\section*{The lowest electron energy that can displace a silicon atom}

A silicon sensor is exposed to Sr-90/Y-90 beta electrons with kinetic energies up to 2.28 MeV. An electron that strikes an atom of the lattice gives it a kick, and a strong enough kick drives the atom off its site. Conservation of energy and momentum limits the kick. The limit grows with the electron energy, so there is a threshold below which a single collision cannot displace an atom.

This guide derives the threshold twice. At each \textbf{Predict}, cover the lines below it and write down your own next step before you read on.

\subsection*{Premises and notation}

The electron has rest mass $m$ and kinetic energy $E$. The struck atom has mass $M$ and is treated as a free particle at rest. The collision is elastic: both particles keep their rest masses, and no third particle carries energy away. The atom is displaced if its recoil energy $T$ is at least the displacement energy $T_d$, and it stays on its site if $T<T_d$.

To keep the algebra short, all quantities are written as energies:
\begin{equation}
\mu=mc^2,\qquad W=Mc^2,\qquad \varepsilon=E+\mu .
\label{eq:notation}
\end{equation}
Momenta are multiplied by $c$. The incoming electron has $k=pc$ and the recoiling atom has $K=Pc$, where $p$ and $P$ are magnitudes of momentum. The relativistic relation between energy and momentum then gives
\begin{equation}
k^2=\varepsilon^2-\mu^2=E(E+2\mu),\qquad K^2=(W+T)^2-W^2=T(T+2W).
\label{eq:shell}
\end{equation}

For the numbers, the target is a silicon-28 atom of mass 27.977 amu, and the displacement energy is an assumed 21 eV. The numerical thresholds below belong to this model.

\subsection*{Route 1: conservation laws in the laboratory}

\textbf{Step 1. Remove the outgoing electron.} The atom gains $T$, so the electron leaves with total energy $\varepsilon-T$. Let $\varphi$ be the angle between the recoil and the incoming beam. Momentum conservation says that the outgoing electron momentum is the vector difference of the incoming momentum and the recoil momentum.

\textbf{Predict.} The outgoing electron has two unknowns, its energy and its direction. Which relation removes both at once?

The energy--momentum relation of the outgoing electron does so, because the square of the vector difference contains $\varphi$ but not the electron's own direction:
\begin{equation}
(\varepsilon-T)^2-\mu^2=k^2+K^2-2kK\cos\varphi .
\label{eq:outgoing}
\end{equation}
Insert (\ref{eq:shell}). The terms $k^2$ and $T^2$ appear on both sides and cancel, which leaves
\begin{equation}
T(\varepsilon+W)=kK\cos\varphi .
\label{eq:balance}
\end{equation}

For $T>0$ the left side is positive, so $\cos\varphi>0$: the atom recoils into the forward half-space.

\textbf{Step 2. Solve for the recoil energy.} Square (\ref{eq:balance}), replace $K^2$ by $T(T+2W)$ and divide by $T$:
\begin{equation}
T(\varepsilon+W)^2=k^2(T+2W)\cos^2\varphi .
\label{eq:squared}
\end{equation}
This is linear in $T$, and its solution is
\begin{equation}
T(\varphi)=\frac{2Wk^2\cos^2\varphi}{(\varepsilon+W)^2-k^2\cos^2\varphi}.
\label{eq:angle}
\end{equation}
The denominator is positive because $\varepsilon>k$.

\textbf{Predict.} At which angle is $T$ largest, and can you tell without a derivative?

When $\cos^2\varphi$ grows, the numerator of (\ref{eq:angle}) grows and the denominator shrinks. The maximum therefore lies at $\varphi=0$, the head-on collision. With $\varepsilon^2-k^2=\mu^2$ the denominator becomes
\begin{equation}
s=W^2+\mu^2+2W\varepsilon=(W+\mu)^2+2WE,
\label{eq:s}
\end{equation}
and the largest transfer is
\begin{equation}
T_{\max}=\frac{2Wk^2}{s}=\frac{2W\,E(E+2\mu)}{(W+\mu)^2+2WE}.
\label{eq:tmax}
\end{equation}

\textbf{Step 3. Check that the maximum is reached.} Squaring an energy can admit a solution in which the outgoing electron has negative energy. Here
\begin{equation}
\varepsilon-T_{\max}=\frac{\varepsilon(W^2+\mu^2)+2W\mu^2}{s}>0,
\label{eq:positive}
\end{equation}
so the head-on solution is a real collision.

\textbf{Predict.} Does the electron continue forward or return?

At $\varphi=0$, equation (\ref{eq:balance}) gives $K=T_{\max}(\varepsilon+W)/k$. The electron momentum along the beam after the collision is then
\begin{equation}
k-K=-k\,\frac{W^2-\mu^2}{s}.
\label{eq:back}
\end{equation}
It is negative because $W>\mu$. The electron returns, and the atom takes up more momentum than the electron brought in.

\textbf{Step 4. Use the large mass of the nucleus.} Divide the numerator and denominator of (\ref{eq:tmax}) by $W^2$:
\begin{equation}
T_{\max}=\frac{1}{D}\,\frac{2E(E+2mc^2)}{Mc^2},\qquad
D=\left(1+\frac{m}{M}\right)^2+\frac{2E}{Mc^2}.
\label{eq:heavy}
\end{equation}
Since $D>1$, the heavy-nucleus formula
\begin{equation}
T_0=\frac{2E(E+2mc^2)}{Mc^2}
\label{eq:t0}
\end{equation}
is an upper bound on the transfer. Its relative excess, $T_0/T_{\max}-1$, equals $D-1$, which grows with $E$. At the top of the source's energy range it is 0.021\%, so this value bounds the excess for every electron from the source.

\textbf{Step 5. Turn the transfer into a threshold.} A threshold requires that $T_{\max}$ rise with $E$. Differentiating (\ref{eq:tmax}) gives
\begin{equation}
\frac{dT_{\max}}{dE}=\frac{4W\left[(W+\mu)^2(E+\mu)+WE^2\right]}{s^2}>0 .
\label{eq:monotone}
\end{equation}
There is therefore one energy $E_{\mathrm{th}}$ at which $T_{\max}=T_d$. Below it no recoil reaches $T_d$; above it some recoils do.

\textbf{Predict.} Setting $T_{\max}=T_d$ gives a quadratic equation. Write it in terms of $\varepsilon$.

The equation is
\begin{equation}
\varepsilon^2-T_d\,\varepsilon-\mu^2-\frac{T_d(W^2+\mu^2)}{2W}=0 .
\label{eq:quadratic}
\end{equation}
The constant term is negative, so the two roots have opposite signs and the positive one is the physical root. The quantity under its square root factorises:
\begin{equation}
\frac{T_d^2}{4}+\mu^2+\frac{T_d(W^2+\mu^2)}{2W}
=\left(1+\frac{T_d}{2W}\right)\left(\mu^2+\frac{WT_d}{2}\right).
\label{eq:factor}
\end{equation}
Subtracting the rest energy gives the threshold
\begin{equation}
E_{\mathrm{th}}=\frac{T_d}{2}-\mu+
\sqrt{\left(1+\frac{T_d}{2W}\right)\left(\mu^2+\frac{WT_d}{2}\right)} .
\label{eq:eth}
\end{equation}
The heavy-nucleus formula (\ref{eq:t0}), set equal to $T_d$, gives the shorter expression
\begin{equation}
E_0=\sqrt{(mc^2)^2+\frac{Mc^2\,T_d}{2}}-mc^2 .
\label{eq:e0}
\end{equation}

For the model's silicon atom, (\ref{eq:eth}) gives $E_{\mathrm{th}}=220$ keV. The shorter expression lies below it by 10.5 eV. The sign follows from $T_0>T_{\max}$: a formula that overstates the transfer reaches $T_d$ at a lower electron energy.

The largest recoil energy rises with the electron energy and crosses the displacement energy once, at $E_{\mathrm{th}}$; to the left of the crossing even a head-on collision leaves the atom on its site. The curve is $T_{\max}$ from (\ref{eq:tmax}) for the silicon atom of mass 27.977 amu, and the horizontal line marks the assumed $T_d=21$ eV.

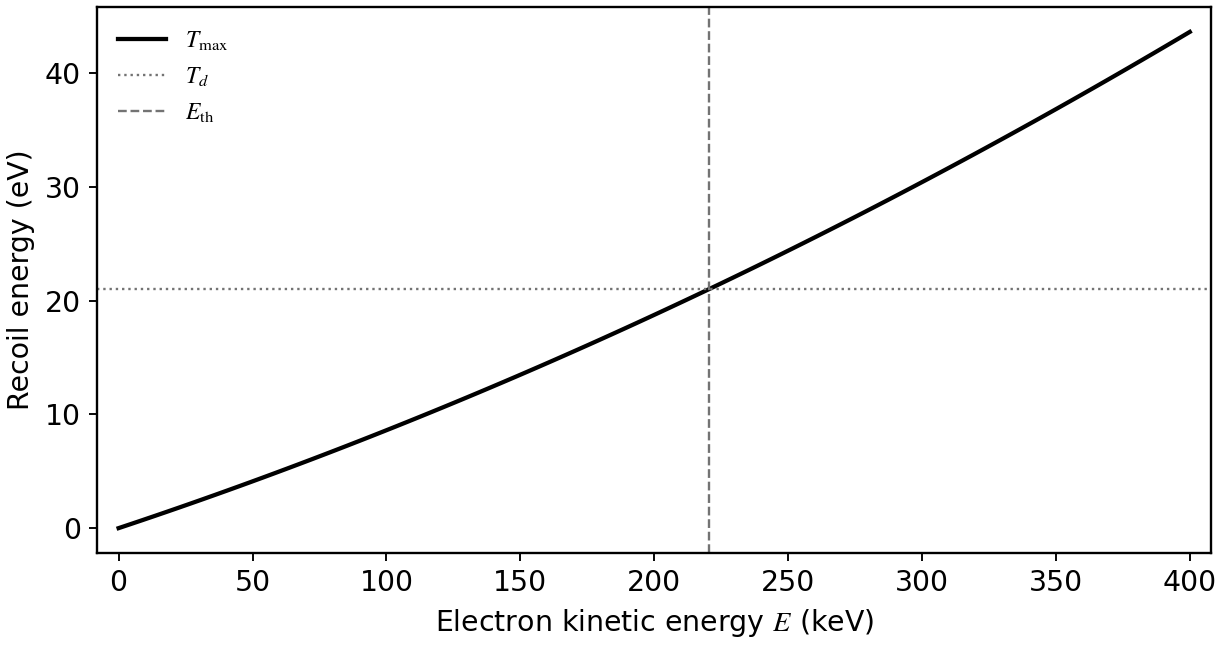

\subsection*{Route 2: a rotation seen from a moving frame}

The second route starts again from the premises. It describes motion along the beam by rapidity. A particle of rest energy $\mu$ and rapidity $\chi$ has energy $\mu\cosh\chi$ and momentum, times $c$, of $\mu\sinh\chi$. A change to a frame moving along the beam with rapidity $\eta$ subtracts $\eta$ from every such rapidity.

\textbf{Step 1. Find the frame of zero total momentum.} In the laboratory the electron has rapidity $\chi$ and the atom has rapidity zero. In a frame of rapidity $\eta$ they have $\chi-\eta$ and $-\eta$.

\textbf{Predict.} Write the condition that the two momenta cancel.

The condition is
\begin{equation}
\mu\sinh(\chi-\eta)=W\sinh\eta .
\label{eq:cm}
\end{equation}
Solved for the electron's rapidity, it reads
\begin{equation}
\chi=\eta+\mathrm{arsinh}\left(\frac{W}{\mu}\sinh\eta\right).
\label{eq:chi}
\end{equation}
The right side rises strictly with $\eta$. A faster electron therefore belongs to a faster zero-momentum frame, and each $\eta$ belongs to one electron energy.

\textbf{Step 2. See what the collision can do in this frame.} Before and after the collision the two momenta are opposite and of equal magnitude. Call this magnitude, times $c$, $q$. The total energy is $\sqrt{\mu^2+q^2}+\sqrt{W^2+q^2}$, which rises strictly with $q$.

\textbf{Predict.} The total energy is conserved. What can change?

The magnitude $q$ cannot change, so the collision turns the line of the momenta through some angle $\theta$ and does nothing else. The atom keeps the energy $W\cosh\eta$. Its momentum component along the beam changes from $-W\sinh\eta$ to $-W\sinh\eta\cos\theta$.

\textbf{Step 3. Return to the laboratory.} The Lorentz transformation back to the laboratory gives the atom's total energy as
\begin{equation}
W+T=\cosh\eta\,(W\cosh\eta)+\sinh\eta\,(-W\sinh\eta\cos\theta).
\label{eq:boost}
\end{equation}
With $\cosh^2\eta-1=\sinh^2\eta$ this becomes
\begin{equation}
T=W\sinh^2\eta\,(1-\cos\theta).
\label{eq:ttheta}
\end{equation}
At $\theta=0$ nothing has turned and $T=0$, as it must be.

\textbf{Predict.} Which $\theta$ gives the largest transfer?

The factor $1-\cos\theta$ is largest at $\theta=\pi$, where the momenta are reversed. Hence
\begin{equation}
T_{\max}=2W\sinh^2\eta .
\label{eq:tmaxeta}
\end{equation}

\textbf{Step 4. Express the transfer by the electron energy.} Expand the left side of (\ref{eq:cm}) and divide by $\cosh\eta$:
\begin{equation}
\tanh\eta=\frac{\mu\sinh\chi}{W+\mu\cosh\chi}=\frac{k}{W+\varepsilon}.
\label{eq:tanh}
\end{equation}
From $\sinh^2\eta=\tanh^2\eta/(1-\tanh^2\eta)$ it follows that
\begin{equation}
\sinh^2\eta=\frac{k^2}{(W+\varepsilon)^2-k^2}
=\frac{E(E+2\mu)}{(W+\mu)^2+2WE}.
\label{eq:sinh}
\end{equation}
Inserted in (\ref{eq:tmaxeta}), this is the same transfer as (\ref{eq:tmax}). The denominator exceeds $W^2$, so $T_{\max}<2E(E+2\mu)/W$, and the heavy-nucleus bound follows as well.

\textbf{Step 5. Read off the threshold without a quadratic equation.} At threshold $T_{\max}=T_d$.

\textbf{Predict.} Which quantity does this condition fix first: the electron energy or the rapidity of the frame?

Equation (\ref{eq:tmaxeta}) fixes the frame's rapidity $\eta_d$:
\begin{equation}
\sinh\eta_d=\sqrt{\frac{T_d}{2W}} .
\label{eq:etad}
\end{equation}
Equation (\ref{eq:chi}) then gives the electron's rapidity and with it the threshold:
\begin{equation}
\chi_d=\eta_d+\mathrm{arsinh}\left(\frac{W}{\mu}\sinh\eta_d\right),\qquad
E_{\mathrm{th}}=\mu(\cosh\chi_d-1).
\label{eq:ethrap}
\end{equation}
For the model's silicon atom this gives 220 keV.

To compare the two closed forms, apply the addition theorem for $\cosh$ to (\ref{eq:ethrap}):
\begin{equation}
\mu\cosh\chi_d=\cosh\eta_d\sqrt{\mu^2+W^2\sinh^2\eta_d}+W\sinh^2\eta_d .
\label{eq:compare}
\end{equation}
With (\ref{eq:etad}), the last term is $T_d/2$ and the first is the square root in (\ref{eq:eth}). The two routes agree for every $T_d$ and every pair of masses.

Route 2 also shows what the heavy-nucleus threshold leaves out. Dropping the first $\eta_d$ in (\ref{eq:ethrap}) leaves $\mu\sinh\chi_d=\sqrt{WT_d/2}$, which is the momentum condition behind (\ref{eq:e0}). The short formula thus takes the zero-momentum frame to be the laboratory when it computes the electron's energy.

\subsection*{What each route assumes}

\textbf{Both routes} assume a free atom at rest, one elastic collision, and a sharp displacement energy that is the same for every recoil direction. Neither uses the force between electron and nucleus. The result therefore says which recoils are possible and gives no probability for them.

\textbf{Route 1} assumes conservation of energy and momentum in one frame, the laboratory, and the relativistic energy--momentum relation for each particle. It needs no transformation between frames. Because it squares an energy, it needs the sign check (\ref{eq:positive}).

\textbf{Route 2} assumes the Lorentz transformation of energy and momentum, and conservation in the zero-momentum frame. It needs no elimination of the outgoing electron and no choice of root. The collision enters as a rotation.

\textbf{The short formulas} (\ref{eq:t0}) and (\ref{eq:e0}) assume in addition that $D$ in (\ref{eq:heavy}) may be replaced by 1.

\subsection*{The threshold in the exposed sensor}

At the top of the source's range, 2.28 MeV, equation (\ref{eq:tmax}) allows a recoil energy of up to 578 eV. This exceeds the assumed displacement energy, so the source can displace atoms in the model sensor. An electron that enters with the top energy can do so until it has lost 2.06 MeV. From there on it is below threshold.

\textbf{Predict.} Must an electron of the top energy hit head-on to displace an atom?

It need not. Equations (\ref{eq:ttheta}) and (\ref{eq:tmaxeta}) give $T=T_{\max}\sin^2(\theta/2)$, so the condition $T\ge T_d$ becomes
\begin{equation}
\theta\ge\theta_d=2\arcsin\sqrt{\frac{T_d}{T_{\max}}} .
\label{eq:thetad}
\end{equation}
At the top energy $\theta_d$ is 22.0 degrees. In the laboratory, solving (\ref{eq:squared}) with $T=T_d$ gives the edge of the cone of displacing recoils:
\begin{equation}
\cos^2\varphi_d=\frac{T_d(\varepsilon+W)^2}{k^2(T_d+2W)} .
\label{eq:phid}
\end{equation}
The cone's half-angle is 79.0 degrees. At threshold $\theta_d=\pi$ and the cone closes to the beam direction.

The threshold depends on the assumed displacement energy. Differentiating (\ref{eq:e0}) gives
\begin{equation}
\frac{dE_0}{dT_d}=\frac{Mc^2}{4(E_0+mc^2)} .
\label{eq:slope}
\end{equation}
At $T_d=21$ eV the slope is 8.91 keV per eV. Two further assumed values, put into (\ref{eq:eth}), show the effect of larger changes:

\begin{center}
\begin{tabular}{cc}
$T_d$ (eV) & $E_{\mathrm{th}}$ (keV)\\ \hline
15 & 165\\
21 & 220\\
30 & 296
\end{tabular}
\end{center}

\subsection*{Test yourself}

\textbf{1.} A beam of 200 keV electrons strikes the model sensor. Can it displace atoms in single collisions?

\emph{Answer.} Equation (\ref{eq:tmax}) gives $T_{\max}=18.8$ eV. This is below $T_d=21$ eV, so it cannot.

\textbf{2.} A colleague drops the term $E^2$ in (\ref{eq:t0}), uses $T=4mE/M$, and declares a beam of 240 keV harmless. Find the error.

\emph{Answer.} The colleague's threshold is $MT_d/(4m)=268$ keV, which lies above the beam energy. The dropped term is positive, so the transfer is understated and the threshold overstated. Equation (\ref{eq:tmax}) gives $T_{\max}=23.2$ eV, which exceeds $T_d$. The beam can displace atoms.

\textbf{3.} Replace the electron by a particle of the same mass as the target. What should (\ref{eq:tmax}) give, and what does (\ref{eq:t0}) give?

\emph{Answer.} With $\mu=W$, equation (\ref{eq:tmax}) becomes
\begin{equation}
T_{\max}=\frac{2W\,E(E+2W)}{4W^2+2WE}=E .
\label{eq:equal}
\end{equation}
The projectile stops and the target takes all its kinetic energy. Equation (\ref{eq:t0}) would give $4E+2E^2/W$, more than the projectile has, because $D$ is then at least 4 and cannot be replaced by 1.